## Two-term solubility of water in silica glass

A model film of deposited SiO₂ is annealed in pure steam at 600 °C until its dissolved water is in equilibrium with the gas. After a run at $p_1 =$ 9 atm, the given reading of total dissolved water is $c_1 =$ 1.5 × 10²⁰ cm⁻³. What is the total after equilibration at the same temperature and $p_2 =$ 36 atm?

**Conventions.** Concentrations are numbers per volume of glass. The total $c_w$ counts H₂O units, whether present as molecules or as hydroxyl, and two SiOH groups count as one H₂O. The molecular concentration is $c_m$ and that of hydroxyl groups is $c_{OH}$. Steam is treated as an ideal gas and the dissolved species as ideal and dilute. The glass network, and with it the concentration $N$ of Si–O–Si bridges, is taken as constant.

Molecular water follows Henry's law, $c_m = ap$. Its coefficient is an assumed parameter of the model: at the reference pressure $p^\circ =$ 1 atm, $ap^\circ =$ 10¹⁹ cm⁻³.

### A wrong attempt

> **This attempt is wrong, and so is its answer.**
>
> Water dissolves by the reaction
>
> $$\mathrm{H_2O(g) + Si{-}O{-}Si \rightleftharpoons 2\,SiOH}.$$
>
> With the bridge concentration constant, mass action gives
>
> $$c_{OH} = b\,p^{1/2}. \tag{W1}$$
>
> Each dissolved H₂O makes two hydroxyl groups, so
>
> $$c_w = \tfrac12 c_{OH} = \tfrac{b}{2}\,p^{1/2}. \tag{W2}$$
>
> The coefficient cancels between the two runs:
>
> $$c_w(p_2) = c_1\sqrt{\frac{p_2}{p_1}}. \tag{W3}$$
>
> The wrong answer is 3.00 × 10²⁰ cm⁻³.

### The symptom

Henry's law gives the molecular water at $p_2$ by itself:

$$c_m(p_2) = ap_2.$$

This is 3.60 × 10²⁰ cm⁻³, more than the total claimed by the attempt. The water left for hydroxyl would be −6.00 × 10¹⁹ cm⁻³, a negative concentration. A part cannot exceed the whole, so the attempt contradicts the model in which it was made.

### The faulty line

Line (W1) is sound: it gives the concentration of hydroxyl groups. The fault is in (W2), which equates the total water with the water held as hydroxyl and so drops $c_m$. Line (W3) then spreads the error by scaling the whole reading $c_1$ with $p^{1/2}$, although part of that reading is molecular water and scales with $p$.

At $p_1$ the molecular part is already 9.00 × 10¹⁹ cm⁻³, or 60 % of the reading.

### The mended derivation

Two equilibria hold together:

$$\mathrm{H_2O(g) \rightleftharpoons H_2O(glass)}, \qquad c_m = ap,$$

$$\mathrm{H_2O(glass) + Si{-}O{-}Si \rightleftharpoons 2\,SiOH}, \qquad K = \frac{c_{OH}^2}{c_m N}.$$

Inserting the first into the second gives

$$c_{OH} = \sqrt{KNa\,p} = b\,p^{1/2}, \qquad b = \sqrt{KNa}.$$

The count of H₂O units is the molecular water plus half the hydroxyl groups:

$$\boxed{c_w = ap + \frac{b}{2}\,p^{1/2}} \tag{1}$$

The two forms hold equal amounts of water when $ap = \tfrac{b}{2}p^{1/2}$. For $p>0$ this gives

$$p^* = \left(\frac{b}{2a}\right)^2. \tag{2}$$

Above $p^*$ molecular water holds the larger share; below it, hydroxyl does. The criterion compares amounts of water. The number of hydroxyl groups equals the number of water molecules at a different pressure, $(b/a)^2 = 4p^*$.

The reading at $p_1$ now fixes $b$. Subtracting the molecular part leaves the water held as hydroxyl,

$$\frac{b}{2}\,p_1^{1/2} = c_1 - ap_1,$$

which is 6.00 × 10¹⁹ cm⁻³. Hence $b\sqrt{p^\circ} =$ 4.00 × 10¹⁹ cm⁻³, and (2) gives $p^* =$ 4 atm. Both runs lie above this pressure, where molecular water dominates.

Each part is then scaled by its own law:

$$c_w(p_2) = ap_2 + (c_1 - ap_1)\sqrt{\frac{p_2}{p_1}}. \tag{3}$$

| Quantity at $p_2$ | Value (cm⁻³) |
|---|---:|
| Molecular water, $ap_2$ | 3.60 × 10²⁰ |
| Water held as hydroxyl, $\tfrac{b}{2}p_2^{1/2}$ | 1.20 × 10²⁰ |
| **Total, $c_w(p_2)$** | **4.80 × 10²⁰** |

### The size of the error

Subtracting (W3) from (3) cancels the hydroxyl terms and leaves

$$\Delta c = ap_2 - ap_1\sqrt{\frac{p_2}{p_1}} = a\sqrt{p_2}\left(\sqrt{p_2}-\sqrt{p_1}\right). \tag{4}$$

For the model film, $\Delta c =$ 1.80 × 10²⁰ cm⁻³. The wrong answer is low by 37.5 % of the correct total. In a uniformly saturated film of thickness 200 nm, the water left out amounts to 3.60 × 10¹⁵ H₂O units per cm² of film area.

The sign in (4) depends on the direction of extrapolation. Going to a higher pressure, the square-root law predicts too little total water; going to a lower one, it predicts too much.

For the step up to $p_2$, the hydroxyl concentration is wrong in the opposite sense to the total. The attempt assigns its whole total to hydroxyl and obtains $c_{OH} =$ 6.00 × 10²⁰ cm⁻³ at $p_2$, whereas the two-term law gives 2.40 × 10²⁰ cm⁻³. The attempt therefore overstates hydroxyl by a factor of 2.50 while it understates total water.

### When the contradiction shows

By (2), $b/2 = a\sqrt{p^*}$, so (1) becomes $c_w = a\sqrt p\,(\sqrt p+\sqrt{p^*})$. The molecular water at $p_2$ then exceeds the total predicted by (W3) by

$$ap_2 - c_1\sqrt{\frac{p_2}{p_1}} = a\sqrt{p_2}\left(\sqrt{p_2}-\sqrt{p_1}-\sqrt{p^*}\right).$$

The negative hydroxyl content appears if $\sqrt{p_2}-\sqrt{p_1}>\sqrt{p^*}$. For a smaller upward step the attempt gives no such warning, yet (4) shows that its total is still too low.

Water concentration, counted in H₂O units, is plotted against steam pressure on logarithmic axes for the model film at 600 °C, with $ap^\circ =$ 10¹⁹ cm⁻³ and $b\sqrt{p^\circ} =$ 4.00 × 10¹⁹ cm⁻³ held fixed. The molecular and hydroxyl parts cross at $p^*$. The wrong total meets the correct one only at $p_1$, lies below it at higher pressures, and drops below the molecular water alone before $p_2$ is reached.

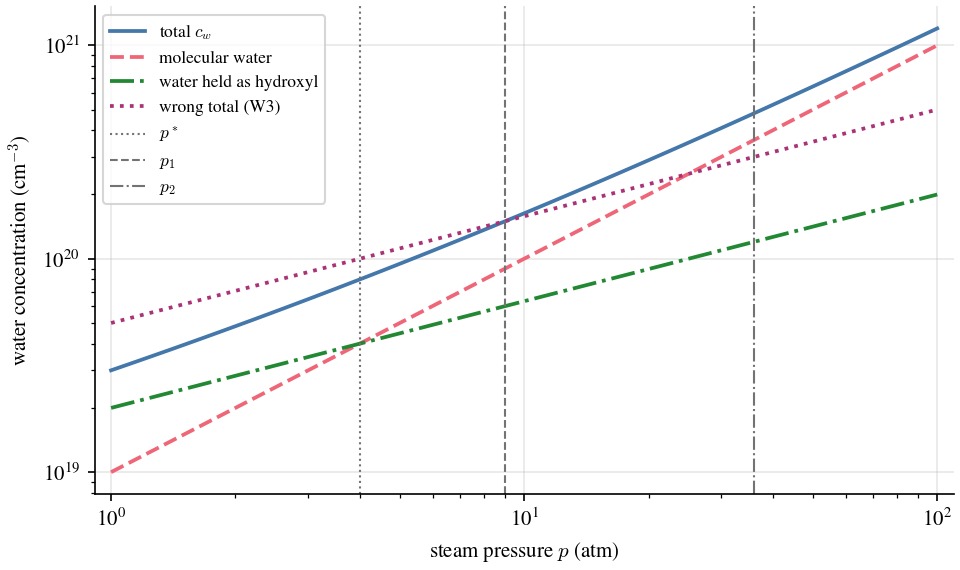

A second test uses the local pressure exponent. With $s=\sqrt{p/p^*}$, differentiation of (1) gives

$$n = \frac{d\ln c_w}{d\ln p} = \frac{1+2s}{2(1+s)}. \tag{5}$$

The exponent tends to $1/2$ as $s\to0$, equals $3/4$ at $p^*$, and tends to $1$ as $s\to\infty$. For the model film it is 0.800 at $p_1$ and 0.875 at $p_2$.

If $a$ is unknown, readings at two pressures suffice to separate the terms. Division of (1) by $p^{1/2}$ gives

$$\frac{c_w}{p^{1/2}} = a\,p^{1/2}+\frac b2.$$

Plotted against $p^{1/2}$, this is a straight line with slope $a$ and intercept $b/2$. The square-root law for total water requires zero slope; a positive slope reveals the molecular term that (W2) dropped.